Margin comments on the standing-wave wavelength: the skin depth is taken to be much larger than the plasma half-thickness

The line under comment

λ = λ0 (1 + d/s)^(−1/2) and V(r) = V0 J0(2πr/λ), for δ ≫ d.

Two parallel metal plates at z = ±l enclose a uniform plasma, |z| < d, and two electron-free sheaths of constant width s, so l = d + s. The drive has angular frequency ω and is symmetric about the midplane. Fields vary as exp(iωt), do not depend on the azimuth, and have the components Er, Ez and Hφ, written H below. The free-space wavenumber is k0 = ω/c = 2π/λ0. The plates are perfect conductors. The electrons are cold and, up to Comment 9, collisionless, with density n, so the relative permittivity of the plasma is

κ = 1 − ωp²/ω², ωp² = n e²/(ε0 m).

The skin depth is δ = c/ωp, which gives κ = 1 − 1/(k0δ)². One radial mode with wavenumber k = 2π/λ is followed.

The setting is an O₂ discharge at 60 MHz over a wafer of diameter 300 mm. The remaining data belong to a model discharge and are assumed: d = 15 mm, s = 1.5 mm and n = 5 × 10¹⁰ cm⁻³. The plates and the uniform plasma reach at least to the wafer edge, r = R = 150 mm.

Comment 1. At “the voltage obeys a radial line equation”: which loop is used?

Take a rectangular loop in the r–z plane. One long side lies on the midplane, the other on the upper plate. The drive is symmetric, so Ez and H are even in z and Er is odd. Hence Er = 0 on the midplane, and Er = 0 on the metal as well. Both long sides drop out.

Faraday's law reads ∂Er/∂z − ∂Ez/∂r = −iωμ0H. Integrate it from z = 0 to z = l and define V = ∫ Ez dz over the same interval:

dV/dr = iωμ0 ∫ H dz, from 0 to l.

V is the integral over half the gap. The integral over the whole gap is twice V and has the same radial shape.

The loop answers a question about inertia. The electrons carrying the radial current have a finite mass, yet no separate inertial term appears here. Such a term would enter through Er along a long side, and Er vanishes on both. Electron inertia acts through the profile of H.

Comment 2. At “the sheath provides the capacitance”: why s and not l?

The z component of the Ampère–Maxwell law is

(1/r) d(rH)/dr = iωε0κ Ez,

with κ replaced by 1 in the sheath. At the plasma edge H is continuous, so κEz is continuous too. For |κ| ≫ 1 the field Ez in the plasma is then smaller than in the sheath by the factor 1/|κ|. Suppose that the voltage across the plasma can be dropped, which Comment 7 examines, and that the sheath is thin, ks ≪ 1. Then Ez = V/s in the sheath, and with Hs the value of H there,

(1/r) d(rHs)/dr = iωε0 V/s.

Comment 3. At “combining the two equations”: where the assumption enters

Write the magnetic integral as ∫ H dz = h Hs. This defines h, the magnetic thickness of the half-gap. Eliminating Hs gives

(1/r) d(r dV/dr)/dr = −k0² (h/s) V.

The solution that is finite on the axis is V = V0 J0(kr), with

k² = k0² h/s.

The electric field fills the thickness s, the magnetic field the thickness h, and their ratio sets the shortening. The printed result follows when h = l, because l/s = 1 + d/s. But h = l requires H to have the same value at every height in the plasma. This is the point where δ ≫ d is used. The Bessel shape does not depend on it; the wavelength does.

Comment 4. At “the magnetic field is uniform across the gap”: what is H inside the plasma?

Eliminating Er and Ez from Maxwell's equations in the plasma gives

∂²H/∂z² + ∂/∂r[(1/r) ∂(rH)/∂r] = −κk0² H.

For a radial dependence J1(kr) the second term equals −k²H. Therefore

∂²H/∂z² = α²H, α² = k² − κk0² = k² − k0² + 1/δ².

When kδ ≪ 1, and so k0δ ≪ 1 because k > k0, this reduces to α = 1/δ. The even solution that joins Hs at z = d is

H = Hs cosh(z/δ)/cosh(d/δ).

The field is weakest on the midplane. Integrating over the plasma and adding the sheath gives

h = s + δ tanh(d/δ).

With the assumption dropped, the wavelength becomes

λ = λ0 [1 + (δ/s) tanh(d/δ)]^(−1/2).

The premises left are kδ ≪ 1 and ks ≪ 1. The ratio d/δ is free.

Comment 5. The first correction

For small d/δ the profile of Comment 4 expands to

H/Hs = 1 − (d² − z²)/(2δ²).

The missing part, integrated from 0 to d, is d³/(3δ²). So

h = l − d³/(3δ²),
k² = k0² (l/s) [1 − d³/(3δ²l)].

Since λ varies as 1/k, half of the relative change in k² passes to λ, with the opposite sign:

λ = λ0 (1 + d/s)^(−1/2) [1 + d³/(6δ²l)].

The correction lengthens the wave. Shielding removes magnetic flux from the middle of the plasma, less flux means less inductance, and less inductance means a smaller k.

The small parameter is (d/δ)² multiplied by d/(6l). Because 1/δ² = μ0ne²/m, the correction is proportional to the electron density. At fixed d, s and n it does not contain the frequency.

In the opposite limit, δ ≪ d, the hyperbolic tangent tends to 1 and λ tends to λ0 (1 + δ/s)^(−1/2). The half-thickness d has then dropped out, and the skin depth has taken its place.

Comment 6. The size of the correction in the model discharge

The free-space wavelength is 5.00 m, and the printed formula shortens it to 1.51 m. The skin depth is 23.8 mm, so d/δ = 0.631. The assumption δ ≫ d is not met by a wide margin.

The first correction lengthens λ by 6.04 percent. The closed form with the hyperbolic tangent gives 5.65 percent, so the terms beyond the first reduce the shift.

What the wafer sees is the fall of voltage from centre to edge, 1 − J0(kR). With the printed wavelength it is 9.55 percent of V0. With the closed form it is 8.58 percent. For kR ≪ 1 the fall is (kR)²/4, so to first order its relative reduction is d³/(3δ²l), twice the relative change in λ.

Comment 7. At “the plasma is a good conductor”: is another correction of the same size?

Comment 2 dropped the voltage across the plasma. To see what this costs, keep all terms of the three-layer model. In the sheath let α0² = k² − k0²; the condition Er = 0 on the metal makes H proportional to cosh[α0(l − z)]. Continuity of H and of Er at z = d, where Er is proportional to (1/κ) ∂H/∂z, gives

(α/κ) tanh(αd) + α0 tanh(α0s) = 0.

Define T = tanh(αd)/α and S = tanh(α0s)/α0. Inserting α² = k² − κk0² and α0² = k² − k0² turns this condition into

k² = k0² (S + T)/(S + T/κ).

The numerator is the magnetic thickness. The denominator is the electric thickness, in which the plasma counts with weight 1/κ. The assumption δ ≫ d acts through T, and the dropped plasma voltage is the term T/κ.

For k0δ ≪ 1, 1/κ = −k0²δ² to leading order. To first order in each of the two effects,

k² = k0² (l/s) [1 − d³/(3δ²l) + k0²δ²d/s].

The signs differ. The voltage across the plasma opposes that across the sheath, since κ is negative, and this shortens the wave. In the model discharge the skin term is 0.121 and the plasma-voltage term is 0.00893. The skin term is the larger one here.

Solving the full condition numerically gives a wavelength 5.28 percent above the printed formula. This is the shift with both effects included.

Comment 8. At “for low enough density the skin effect can be ignored”: does the printed formula then become accurate?

The skin term grows as n, and the plasma-voltage term falls as 1/n. Their product does not depend on density:

[d³/(3δ²l)] [k0²δ²d/s] = k0²d⁴/(3ls).

So the two terms cannot both be smaller than the square root of this product, k0d²/√(3ls), which is 0.0328 in the model discharge. Lowering the density trades one error for the other.

The terms cancel to first order when they are equal, which means

δ⁴ = d²s/(3k0²l).

For the assumed geometry this happens at n = 1.36 × 10¹⁰ cm⁻³. Agreement with the printed wavelength at that density comes from cancellation, not from the absence of either effect.

The table gives the change of λ relative to the printed formula, in percent, for the assumed density and for two further assumed densities. The first two columns of results contain the skin effect alone; the last is the numerical solution of the full condition.

n in cm⁻³ | first correction | closed form | full condition
10¹⁰ | 1.21 | 1.19 | −0.990
5 × 10¹⁰ | 6.04 | 5.65 | 5.28
10¹¹ | 12.1 | 10.7 | 10.5

In the first row the full shift is negative: the density is below the cancellation value, and the plasma voltage outweighs the skin effect. In the other two rows it is positive.

The change of λ relative to the printed formula is plotted against the electron density n, with the frequency fixed at 60 MHz, d = 15 mm and s = 1.5 mm. The two skin-effect curves stay positive and separate as the density rises. The full condition crosses zero close to the marked cancellation density and approaches the closed form at high density.

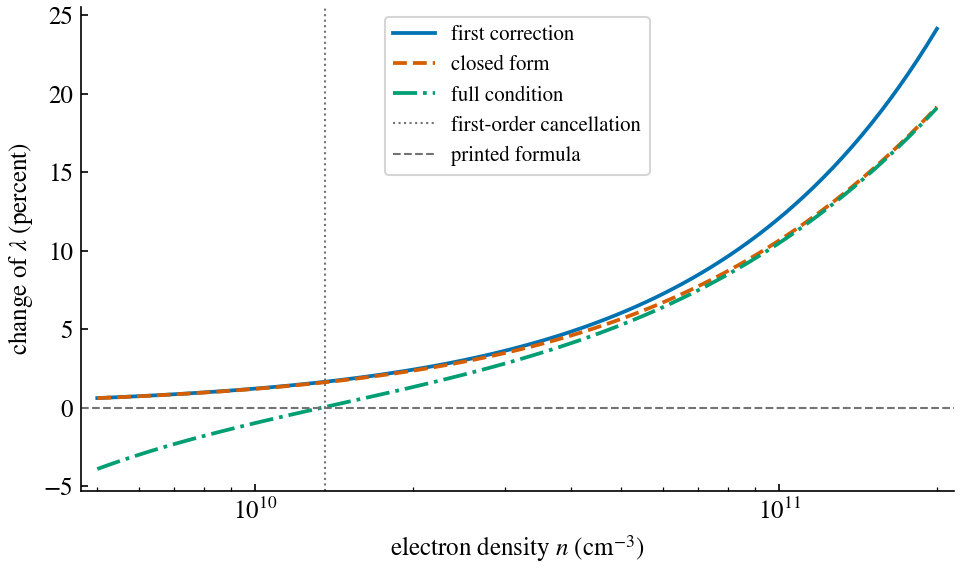

Comment 9. At “collisions are neglected”: what do they do to the skin correction?

Give the electrons a constant momentum-transfer collision frequency ν. Their equation of motion changes ωp²/ω² in κ to ωp²/[ω(ω − iν)]. In the skin correction, 1/δ² with δ = c/ωp is therefore replaced by

(1/δ²)/(1 − iν/ω) = (1/δ²)(1 + iν/ω)/(1 + ν²/ω²).

To first order, the skin term now gives

k = k0 (l/s)^(1/2) {1 − [d³/(6δ²l)] (1 + iν/ω)/(1 + ν²/ω²)}.

The real part fixes the wavelength, 2π/Re k. Its correction is reduced by the factor 1/(1 + ν²/ω²). The imaginary part is negative; with exp(iωt), an outward wave exp(−ikr) then decays outward.

For an assumed ν = 10⁸ s⁻¹ the reduction factor is 0.934, and the first correction to λ becomes 5.64 percent. The skin term contributes an imaginary part of k equal to −0.0150 times the uncorrected wavenumber.

Comment 10. At “n is the plasma density”: which density, in O₂?

Let the plasma contain O₂⁺ and O⁻, with β = n₋/n. Quasineutrality gives n₊ = (1 + β)n. Cold, collisionless ions add their own terms to κ, each inversely proportional to the mass. Relative to the electron term ωp²/ω² they amount to

(1 + β) m/M₊ + β m/M₋.

With M₊ = 32 amu, M₋ = 16 amu and an assumed β = 1, this is 6.86 × 10⁻⁵. The density that sets δ is thus the electron density, up to this fraction.

Inserting the positive-ion density for n would multiply the first skin correction by 1 + β, here 2.00.

Comment 11. At “the effect is negligible if λ0 ≫ 2.6 R (l/s)^(1/2)”: where does the number come from, and what does the skin effect change?

The first zero of J0 lies at χ = 2.405. The voltage therefore has its first node at r = χ/k = χλ/(2π). Requiring the node to lie far outside the wafer means λ ≫ (2π/χ)R, and 2π/χ = 2.61. Inserting λ = λ0(s/l)^(1/2) gives the quoted condition.

With the skin effect, l is replaced by h:

λ0 ≫ (2π/χ) R (h/s)^(1/2), h = s + δ tanh(d/δ).

Since tanh x < x for positive x, h is smaller than l, and the condition is easier to meet. In the model discharge the ratio of the left side to the right side rises from 3.84 to 4.06. The node moves outward by the same factor, from r = 577 mm to r = 609 mm. These radii belong to the mode continued outward in the same uniform layers.